\textbf{Student.} A current heats a thin channel that lies on an oxide over silicon. If the power per area is $p$ and the thermal conductance per area to the substrate is $g$, I get a temperature rise $p/g$. Why should there be a profile, or a characteristic length?

\textbf{Lecturer.} Because $p/g$ is the same at every point, so it cannot join contacts that stay at the substrate temperature. Heat must also flow along the sheet. Let the channel be a rectangle of length $L$, width $W$ and thickness $t$. The coordinate $x$ runs along the current and is measured from mid-channel, which puts the contacts at $x=\pm L/2$. The silicon is at temperature $T_0$, and $\Delta T=T-T_0$ is the rise of the channel above it. We take five premises.

\begin{enumerate}
\item The state is steady, and the channel has one temperature at each $x$, uniform across its width and thickness.
\item Conduction along the sheet obeys Fourier's law with a constant in-plane thermal conductivity $k$.
\item The silicon is a sink at $T_0$. Each element of the sheet loses to it the power per area $g\,\Delta T(x)$, with constant $g>0$. The top face and the side edges are insulated.
\item Heat is generated in the sheet with a uniform power per area $p>0$.
\item The contacts are cold: $\Delta T(\pm L/2)=0$.
\end{enumerate}

\textbf{Student.} Before you use $p$ and $g$, connect them to the device. What fixes them?

\textbf{Lecturer.} Let a current $I$ flow with a voltage $V$ across the channel itself, any drop in the contacts excluded, and let all the electrical power $P=IV$ become heat in the sheet. Premise 4 then gives
\begin{equation}
p=\frac{P}{LW}=\frac{IV}{LW}.
\label{eq:p}
\end{equation}
For $g$, let the heat go straight down, first across an interface of conductance per area $G_b$ and then through an oxide of thickness $d$ and conductivity $k_{\mathrm{ox}}$, whose lower face is at $T_0$. The same flux $j$ crosses both. The temperature drops $j/G_b$ and $jd/k_{\mathrm{ox}}$ add up to $\Delta T=j/g$, so
\begin{equation}
\frac{1}{g}=\frac{1}{G_b}+\frac{d}{k_{\mathrm{ox}}}.
\label{eq:g}
\end{equation}

\textbf{Student.} I doubt that the heat goes straight down when the temperature varies along $x$.

\textbf{Lecturer.} That is part of premise 3, and we shall test it once we know the length over which the temperature varies. First we need the energy balance. By premises 1 and 2, the heat current through a cross-section of area $Wt$, counted positive toward increasing $x$, is
\begin{equation}
Q(x)=-ktW\,\frac{d\Delta T}{dx}.
\label{eq:fourier}
\end{equation}
Take the strip between $x$ and $x+\delta x$. It receives $Q(x)$ through one side and generates $pW\delta x$. It gives up $Q(x+\delta x)$ through the other side and $g\,\Delta T\,W\delta x$ through its base. In a steady state it stores nothing, so to first order in $\delta x$
\begin{equation}
Q(x)+pW\delta x=Q(x+\delta x)+g\,\Delta T\,W\delta x .
\end{equation}
Divide by $W\delta x$, let $\delta x\to0$ and insert Eq.~\eqref{eq:fourier}:
\begin{equation}
kt\,\frac{d^2\Delta T}{dx^2}-g\,\Delta T+p=0 .
\label{eq:balance}
\end{equation}

\textbf{Student.} Why does the thickness multiply $k$ but neither $g$ nor $p$?

\textbf{Lecturer.} The lateral current crosses an area proportional to $t$, whereas $g$ and $p$ are defined per area of the sheet. The product $kt$ has the unit W/K and $g$ has the unit W/(m$^2$\,K), so their ratio is a squared length. We define the healing length, and half the channel length measured in that unit:
\begin{equation}
L_H=\sqrt{\frac{kt}{g}},\qquad u=\frac{L}{2L_H}.
\label{eq:LH}
\end{equation}
Your constant $p/g$ is a particular solution of Eq.~\eqref{eq:balance}. Subtract it by writing $\Delta T=p/g+\vartheta$. The source cancels, and division by $kt$ leaves
\begin{equation}
\frac{d^2\vartheta}{dx^2}=\frac{\vartheta}{L_H^2}.
\end{equation}
This linear equation of second order has the independent solutions $\cosh(x/L_H)$ and $\sinh(x/L_H)$. The general solution of Eq.~\eqref{eq:balance} is therefore
\begin{equation}
\Delta T(x)=\frac{p}{g}+A\cosh\frac{x}{L_H}+B\sinh\frac{x}{L_H}.
\label{eq:general}
\end{equation}

\textbf{Student.} And now you drop the odd term by symmetry. But the current has a direction. Could the profile not be lopsided?

\textbf{Lecturer.} The boundary conditions decide that. At the two ends premise 5 requires
\begin{equation}
\frac{p}{g}+A\cosh u+B\sinh u=0,\qquad
\frac{p}{g}+A\cosh u-B\sinh u=0 .
\end{equation}
Subtraction gives $2B\sinh u=0$, and since $u>0$ we have $B=0$. Addition gives $A=-(p/g)/\cosh u$. Both constants are fixed, so the solution is unique:
\begin{equation}
\boxed{\;\Delta T(x)=\frac{p}{g}\left[1-\frac{\cosh(x/L_H)}{\cosh\bigl(L/(2L_H)\bigr)}\right]\;}
\label{eq:profile}
\end{equation}
It holds for $|x|\le L/2$ under premises 1 to 5. The direction of the current does not appear, because the current enters through $p$ alone. Between the contacts the ratio of the two hyperbolic cosines lies between 0 and 1, so $0<\Delta T<p/g$. The ratio is smallest at $x=0$, where the rise has its maximum,
\begin{equation}
\Delta T_{\max}=\frac{p}{g}\left(1-\frac{1}{\cosh u}\right).
\label{eq:peak}
\end{equation}

\textbf{Student.} So my $p/g$ is an upper bound. But so far $L_H$ is just a combination with the right unit. What heals?

\textbf{Lecturer.} The disturbance that a contact makes. Let $s=L/2-x$ be the distance from the right contact. Write the hyperbolic cosines as exponentials and divide numerator and denominator by $e^{u}$:
\begin{equation}
\frac{\cosh(x/L_H)}{\cosh u}
=\frac{e^{-s/L_H}+e^{-(L-s)/L_H}}{1+e^{-L/L_H}} .
\end{equation}
There is one decaying exponential for each contact. For $L\to\infty$ at fixed $s$, the far contact drops out and
\begin{equation}
\Delta T\to\frac{p}{g}\left(1-e^{-s/L_H}\right).
\label{eq:long}
\end{equation}
The deficit below $p/g$ then shrinks by a factor $e$ with each further distance $L_H$. Your estimate is thus the limit for points many healing lengths from both contacts. By Eq.~\eqref{eq:LH} that distance depends on neither the power nor the channel length.

\textbf{Student.} Then try the opposite case. If I weaken the coupling to the substrate, the prefactor $p/g$ diverges. The contacts are still there, so the temperature ought to stay finite.

\textbf{Lecturer.} It does, because $L_H$ grows as $g$ falls, and the bracket goes to zero. For $u\ll1$ use $\cosh y=1+y^2/2+O(y^4)$ in numerator and denominator. The bracket becomes $(L^2/4-x^2)/(2L_H^2)$ to leading order. Since $gL_H^2=kt$,
\begin{equation}
\Delta T\to\frac{p}{2kt}\left(\frac{L^2}{4}-x^2\right),\qquad
\Delta T_{\max}\to\frac{pL^2}{8kt}.
\label{eq:short}
\end{equation}
The conductance $g$ has cancelled. This parabola solves Eq.~\eqref{eq:balance} with $g=0$, which describes a suspended sheet cooled through its ends.

\textbf{Student.} Between those limits, how much heat takes each path? I would like to see the two parts add up to $P$.

\textbf{Lecturer.} We compute them separately. Differentiating Eq.~\eqref{eq:profile} gives the slope $-(p/g)\tanh u/L_H$ at the right contact. The left contact takes the same heat by symmetry, so Eq.~\eqref{eq:fourier} gives for both together
\begin{equation}
P_c=2ktW\,\frac{p}{gL_H}\tanh u=2pWL_H\tanh u=P\,\frac{\tanh u}{u}.
\label{eq:Pc}
\end{equation}
For the substrate we need the mean rise. The integral of $\cosh(x/L_H)$ over the channel is $2L_H\sinh u$, and hence
\begin{equation}
\overline{\Delta T}=\frac{1}{L}\int_{-L/2}^{L/2}\Delta T\,dx
=\frac{p}{g}\left(1-\frac{\tanh u}{u}\right).
\label{eq:mean}
\end{equation}
The substrate receives $gLW\,\overline{\Delta T}=P\,(1-\tanh u/u)$, which together with $P_c$ makes $P$. Equation~\eqref{eq:Pc} also gives the healing length a second meaning. In a long channel $\tanh u\to1$, and each contact removes $pWL_H$, as much heat as is generated in a strip of length $L_H$.

\textbf{Student.} The algebra holds, but I distrust the premises. A contact that takes up heat through a finite conductance cannot stay cold.

\textbf{Lecturer.} Then replace premise 5. Let each contact connect the end of the sheet to $T_0$ through a conductance $h>0$ per unit width, so that
\begin{equation}
\mp kt\,\frac{d\Delta T}{dx}=h\,\Delta T\qquad\text{at } x=\pm\frac{L}{2}.
\end{equation}
Insert Eq.~\eqref{eq:general} and define $\beta=kt/(hL_H)$. The difference of the two conditions gives $B(\sinh u+\beta\cosh u)=0$, so again $B=0$. Their sum gives $-\beta A\sinh u=p/g+A\cosh u$. Solving for $A$,
\begin{equation}
\Delta T(x)=\frac{p}{g}\left[1-\frac{\cosh(x/L_H)}{\cosh u+\beta\sinh u}\right].
\label{eq:warm}
\end{equation}
The healing length is unchanged, since it comes from the differential equation. The denominator is larger than before, so every point is hotter than with cold contacts. Equation~\eqref{eq:profile} is recovered as $h\to\infty$ and is a lower bound for any finite $h$.

\textbf{Student.} And if the power is not uniform along the transistor?

\textbf{Lecturer.} Keep the cold contacts and let $p(x)$ be continuous, with $p(x)\le p_m$. The balance of the strip still gives Eq.~\eqref{eq:balance}, now with $p(x)$. Let $w$ be the profile \eqref{eq:profile} for the uniform power $p_m$, minus the solution for $p(x)$. Then $w$ vanishes at both ends and obeys
\begin{equation}
kt\,\frac{d^2w}{dx^2}-gw=-\bigl[p_m-p(x)\bigr]\le0 .
\end{equation}
If $w$ were negative anywhere, it would have a negative minimum inside the channel. There its second derivative would be nonnegative and $-gw$ positive, which contradicts the inequality. So $w\ge0$: our formula with $p_m$ bounds the temperature from above.

\textbf{Student.} You still owe me the sideways flow in the oxide.

\textbf{Lecturer.} We can find how the flow along $x$ changes the decay length. Take the oxide to be isotropic, assume that its temperature does not vary across the width, and measure the height $z$ up from the silicon. The oxide contains no heat sources, so its steady temperature obeys Laplace's equation. The uniform rise $p/g$ of the sheet goes with an oxide temperature linear in $z$. For a deviation from that state which decays as $e^{-s/\lambda}$ and vanishes at $z=0$, Laplace's equation gives
\begin{equation}
\phi(s,z)=C\,e^{-s/\lambda}\sin\frac{z}{\lambda},
\end{equation}
with a constant $C$. The accompanying downward flux at the top of the oxide is $j=k_{\mathrm{ox}}\,\partial\phi/\partial z$ at $z=d$, so $\phi(s,d)=j\,(\lambda/k_{\mathrm{ox}})\tan(d/\lambda)$. The deviation in the sheet is larger by the interface drop: $\vartheta=\phi(s,d)+j/G_b$. The energy balance of the sheet requires $kt\,\vartheta/\lambda^2=j$. Eliminating $j$,
\begin{equation}
\lambda^2=kt\left[\frac{1}{G_b}+\frac{\lambda}{k_{\mathrm{ox}}}\tan\frac{d}{\lambda}\right].
\label{eq:lambda}
\end{equation}
For $\lambda>2d/\pi$ the left side rises with $\lambda$ while the right side falls from infinity. There is thus one root in that range, and it is the longest decay length. Replacing the tangent by its argument returns $\lambda=L_H$, by Eqs.~\eqref{eq:g} and \eqref{eq:LH}. For $d\ll L_H$ keep the next term of $\tan y=y+y^3/3+\dots$, put $\lambda=L_H$ in that term, and take the square root:
\begin{equation}
\frac{\lambda}{L_H}\simeq1+\frac{gd}{k_{\mathrm{ox}}}\,\frac{d^2}{6L_H^2}.
\label{eq:shift}
\end{equation}
By Eq.~\eqref{eq:g} the factor $gd/k_{\mathrm{ox}}$ is less than 1, so this correction is smaller than $d^2/(6L_H^2)$. 

\textbf{Student.} The silicon must warm up too, since the heat ends there.

\textbf{Lecturer.} We can bound the warming that our computed flux would cause. Treat the silicon as a half-space of constant conductivity $k_{\mathrm{Si}}$, at $T_0$ far away, with its surface insulated outside the footprint of the channel. Let the heat taken by the contacts leave through the leads. A point source of power $q$ on the surface sends its heat through hemispheres of area $2\pi r^2$, so Fourier's law gives a rise $q/(2\pi k_{\mathrm{Si}}r)$ at distance $r$. We add such sources over the footprint, where the flux $g\,\Delta T$ is below $p$. Among all regions of area $LW$, a disc centred on the point of observation has the largest integral of $1/r$, because moving area from outside the disc to inside it reduces $r$. The radius of that disc is $a=\sqrt{LW/\pi}$, so the rise at any point of the silicon surface satisfies
\begin{equation}
\Delta T_{\mathrm{Si}}<\frac{p}{2\pi k_{\mathrm{Si}}}\int_0^a\frac{2\pi r\,dr}{r}
=\frac{pa}{k_{\mathrm{Si}}}.
\label{eq:si}
\end{equation}

\textbf{Student.} Now give me numbers for WSe$_2$ on Al$_2$O$_3$ over silicon, and tell me which of them are measured.

\textbf{Lecturer.} Two are compiled values. The lattice constant of 2H WSe$_2$ along the stacking axis is $c$ = 12.96~\AA\ (listed in arXiv:1605.07067). The label 2H denotes two layers per cell, so we assign a monolayer the thickness $t=c/2$ = 0.648~nm. The thermal conductivity of silicon is $k_{\mathrm{Si}}$ = 130~W/(m\,K) (Ioffe Institute).

Three are assumed parameters of a model stack: $k$ = 30~W/(m\,K) for the sheet, $G_b$ = 20~MW/(m$^2$\,K) for the interface and $k_{\mathrm{ox}}$ = 2~W/(m\,K) for the oxide film. The results are therefore those of this model. We choose $d$ = 10~nm, $L$ = 200~nm and $W$ = 1000~nm, and operate at $I$ = 0.2~mA and $V$ = 1~V.

Equation~\eqref{eq:p} gives $p$ = 100~kW/cm$^2$, and Eq.~\eqref{eq:g} gives $g$ = 18.2~MW/(m$^2$\,K), so $p/g$ = 55~K. From Eq.~\eqref{eq:LH} the healing length is $L_H$ = 32.7~nm, and $u$ = 3.06. The profile \eqref{eq:profile} takes these values:

\begin{center}
\begin{tabular}{lccccc}
\hline
$|x|/L$ & 0 & 1/8 & 1/4 & 3/8 & 1/2 \\
$\Delta T$ (K) & 49.8 & 48.3 & 42.5 & 29.2 & 0 \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Does premise 3 survive your two tests with these numbers?

\textbf{Lecturer.} The root of Eq.~\eqref{eq:lambda} exceeds $L_H$ by 0.15\,\%, and the expansion \eqref{eq:shift} gives 0.14\,\%. Equation~\eqref{eq:si} bounds the warming of the silicon by 1.94~K, less than a twentieth of the peak rise.

\textbf{Student.} Then how far off was my $p/g$?

\textbf{Lecturer.} Cooling through the substrate alone gives your 55~K, and cooling through the contacts alone, Eq.~\eqref{eq:short}, would give a peak of 257~K. With both paths the peak is 49.8~K by Eq.~\eqref{eq:peak}, which is 9.37\,\% below your estimate. The mean rise, Eq.~\eqref{eq:mean}, is 37.1~K, which is 32.6\,\% below it. By Eq.~\eqref{eq:Pc} this last percentage is also the share of the power that leaves through the contacts. They lower the mean more than the peak, because the deficit below $p/g$ is smallest at mid-channel.

Compare the peak and mean rises with the estimates for each cooling path alone as the channel length varies, at fixed $p$ = 100~kW/cm$^2$, $g$ = 18.2~MW/(m$^2$\,K) and $L_H$ = 32.7~nm. The peak follows $pL^2/(8kt)$ in short channels and levels off at $p/g$ in long ones, staying below both estimates, which cross at $L=2\sqrt{2}\,L_H$ = 92.5~nm. Our channel of 200~nm lies beyond that crossing, where the peak is already near $p/g$ while the mean approaches it more slowly.

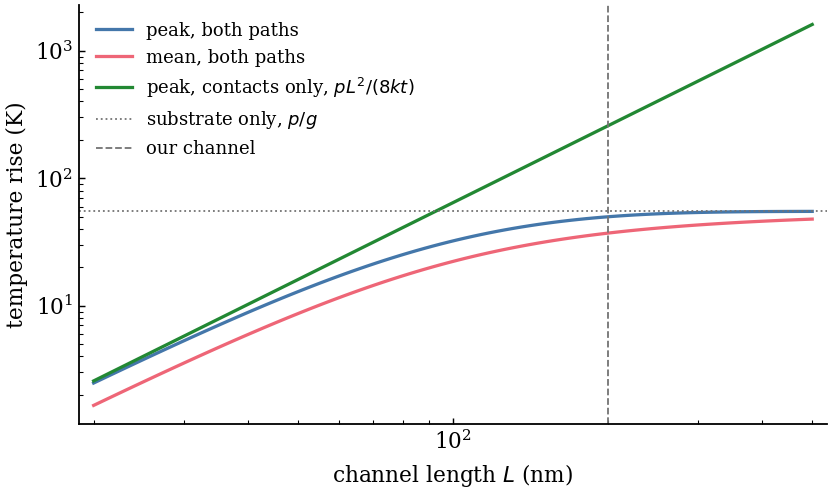

